# Film response under a rotating crystal

**Question.** A silicon-rich melt holds a little germanium, and the crystal above it turns at 15 rpm. I double, one at a time, the rotation rate, the germanium diffusivity, the kinematic viscosity and the growth speed. Which way does the solute film thickness $d$ move, and by how much? Does the germanium enrichment at the interface move the same way?

## Premises and conventions

I measure $z$ from the flat interface into the melt and work in the frame of the interface. The flow is steady and laminar, the crystal acts as a wide disk, and the distant melt does not rotate. Melt and crystal have equal density, the melt properties are uniform, and diffusion in the solid is left out. The composition $C$ (mass per volume) depends on $z$ alone.

Close to the disk, rotation drives melt toward the interface at speed $a z^2$, with

$$a = A\,\omega^{3/2}\nu^{-1/2},$$

where $A$ = 0.51 and $\omega$ is in radians per second. Growth at speed $V$ adds a uniform inflow $V$.

My model melt has these assumed parameters: diffusivity $D$ = 10⁻⁴ cm²/s, viscosity $\nu$ = 3 × 10⁻³ cm²/s, growth speed $V$ = 1000 nm/s and interface segregation coefficient $k$ = 0.35. All numbers below belong to this model.

I define the film thickness through the gradient at the interface, with $C_0$ the melt composition there and $C_\infty$ the composition far away:

$$d = \frac{C_0-C_\infty}{-C'(0)} .$$

The second quantity I follow is the relative enrichment $E=(C_0-C_\infty)/C_0$.

## Reasoning first

At the edge of the film, diffusion and inflow balance. The diffusion rate is $D/d^2$ and the inflow rate is $a d^2/d = a d$, so $d^3\sim D/a$. This already gives the signs.

- **Faster rotation.** $a$ rises, so the film thins. The solute has a shorter way out, and $E$ falls.
- **Larger diffusivity.** Solute reaches farther against the inflow, so the film thickens. But $d$ grows only as $D^{1/3}$, so the transfer coefficient $D/d$ still rises as $D^{2/3}$. I expect a thicker film with *less* enrichment.
- **Larger viscosity.** $a$ falls as $\nu^{-1/2}$, so the film thickens as $\nu^{1/6}$. With $D$ fixed, $E$ rises by the same factor.
- **Faster growth.** In the slow-growth limit $V$ drops out of the balance, so $d$ stays put. More germanium is rejected per second, so $E$ rises in proportion to $V$.

## Calculation

Steady transport requires

$$D\,C'' + (V+a z^2)\,C' = 0 .$$

One integration gives

$$C'(z)=C'(0)\exp\!\left[-\frac{Vz+a z^3/3}{D}\right].$$

I integrate once more from the interface to the far melt and take $V\to0$ in the exponent:

$$d=\int_0^\infty e^{-a z^3/(3D)}\,dz=\Gamma\!\left(\tfrac43\right)\left(\frac{3D}{a}\right)^{1/3}.$$

Inserting $a$,

$$d=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{A}\right)^{1/3}D^{1/3}\nu^{1/6}\omega^{-1/2},$$

with a numerical prefactor of 1.61.

For the enrichment I need the solute balance at the interface. Inflow brings $VC_0$, the crystal takes $kVC_0$, and diffusion carries off the rest:

$$-D\,C'(0)=(1-k)VC_0 .$$

With the definition of $d$ this becomes

$$E=(1-k)\frac{Vd}{D}\;\propto\; V D^{-2/3}\nu^{1/6}\omega^{-1/2}.$$

The starting state has $d$ = 0.227 mm and $Vd/D$ = 0.0227. The table holds the leading-order answers.

| Change | Factor in $d$ | $d$ (mm) | Factor in $E$ | $E$ (%) |
|---|---|---|---|---|
| none | 1 | 0.227 | 1 | 1.47 |
| $\omega$ doubled | $2^{-1/2}$ = 0.707 | 0.160 | $2^{-1/2}$ = 0.707 | 1.04 |
| $D$ doubled | $2^{1/3}$ = 1.26 | 0.286 | $2^{-2/3}$ = 0.630 | 0.928 |
| $\nu$ doubled | $2^{1/6}$ = 1.12 | 0.254 | $2^{1/6}$ = 1.12 | 1.65 |
| $V$ doubled | 1 | 0.227 | 2 | 2.95 |

The signs agree with the reasoning. For the crystal, the effective segregation coefficient is $k_{\rm eff}=kC_0/C_\infty=k/(1-E)$. Going from 15 to 30 rpm lowers it from 0.3552 to 0.3537, toward $k$.

## Can rotation undo a change in diffusivity?

Suppose $D$ has doubled and I want to restore the starting state by rotation. The answer depends on what I want restored.

- To restore $d$, I need $\omega^{1/2}$ larger by $2^{1/3}$, hence $\omega$ larger by $2^{2/3}$. The crystal must turn at 23.8 rpm.
- To restore $E$, I need $\omega^{1/2}$ smaller by $2^{-2/3}$, hence $\omega$ smaller by $2^{-4/3}$. The crystal must turn at 5.95 rpm.

The two corrections have opposite signs. Film thickness alone therefore does not tell me the enrichment when $D$ changes.

Once $D$ has doubled, at which rotation rate does each quantity return to its starting value? The plot shows the leading-order $d$ and $E$ at $D$ = 2.00 × 10⁻⁴ cm²/s, each divided by its value in the starting state, with $\nu$ = 3 × 10⁻³ cm²/s and $V$ = 1000 nm/s held fixed. Both curves fall with faster rotation, but $E$ crosses its starting value at 5.95 rpm and $d$ only at 23.8 rpm; between these rates the film is thicker than at the start while the enrichment is lower.

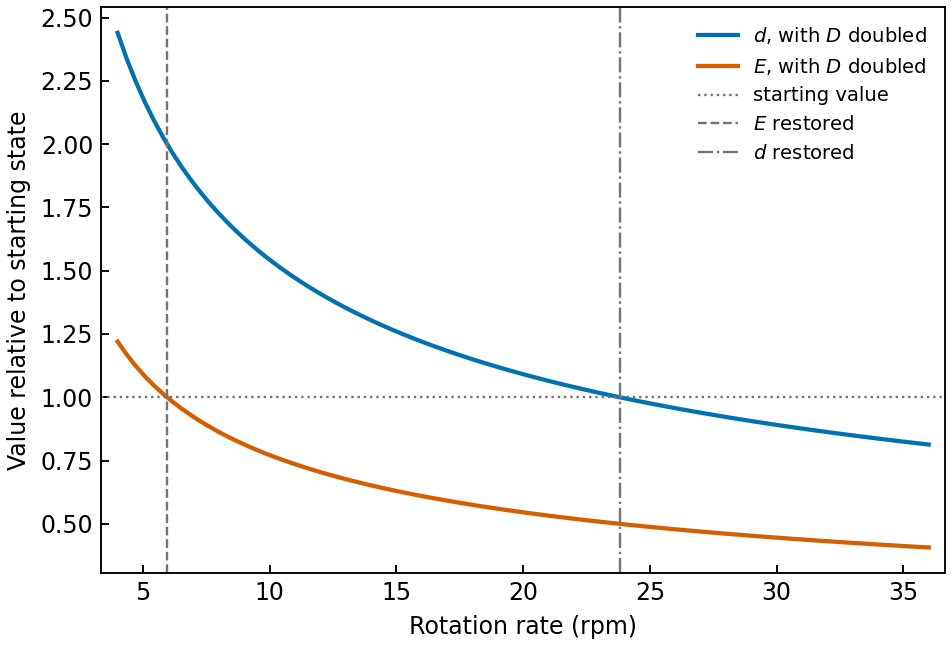

## How firm is the zero for growth speed?

I keep the first power of $V$ in the exponential. The thickness becomes

$$d_V\simeq d\left[1-\frac{\Gamma(2/3)}{\Gamma(1/3)\,\Gamma(4/3)}\frac{Vd}{D}\right].$$

So faster growth does thin the film slightly. Integrating the full exponential numerically, I find that doubling $V$ lowers $d_V$ by 1.26 %, and $E$ rises by a factor 1.97 instead of 2.

## How firm are the exponents?

The ratio $\mathrm{Sc}=\nu/D$ is 30 here, so I check the next term of the flow. Let $\zeta=z\sqrt{\omega/\nu}$, and write the radial speed as $r\omega F(\zeta)$, the azimuthal speed as $r\omega G(\zeta)$ and the axial speed as $\sqrt{\nu\omega}\,H(\zeta)$. Radial momentum and continuity for the rotating disk read

$$F''=F^2-G^2+HF',\qquad H'=-2F .$$

At the disk $F=H=0$ and $G=1$, so $F''(0)=-1$. With $F'(0)=A$, this gives

$$-H=A\zeta^2-\tfrac13\zeta^3+\dots$$

The cubic term weakens the inflow and thickens the film. Putting it into the exponent at $V\to0$ and expanding to first order, I get

$$d_1=d\left(1+c\,\mathrm{Sc}^{-1/3}\right),\qquad c=\frac{\Gamma(5/3)}{36\,\Gamma(4/3)}\left(\frac3A\right)^{4/3},$$

with $c$ = 0.298. The first-order correction to $d$ is 9.60 %.

What happens to the responses?

- **Rotation:** the factor $2^{-1/2}$ stays. In the variable $\zeta$, the transport equation at $V\to0$ contains $\mathrm{Sc}$ and no separate $\omega$, so $d=\sqrt{\nu/\omega}\,f(\mathrm{Sc})$ for the whole disk flow.
- **Diffusivity:** doubling $D$ halves $\mathrm{Sc}$, and the factor in $d$ moves from 1.26 to 1.29. The factor in $E$ becomes 0.644, so the enrichment still falls.
- **Viscosity:** doubling $\nu$ doubles $\mathrm{Sc}$, and the factor in $d$ moves from 1.12 to 1.10. The film still thickens.

**Answer.** Doubling the rotation thins the film by 29.3 % and lowers the enrichment by the same fraction. Doubling the diffusivity thickens the film but lowers the enrichment. Doubling the viscosity raises both. Doubling the growth speed leaves the film unchanged at leading order and doubles the enrichment.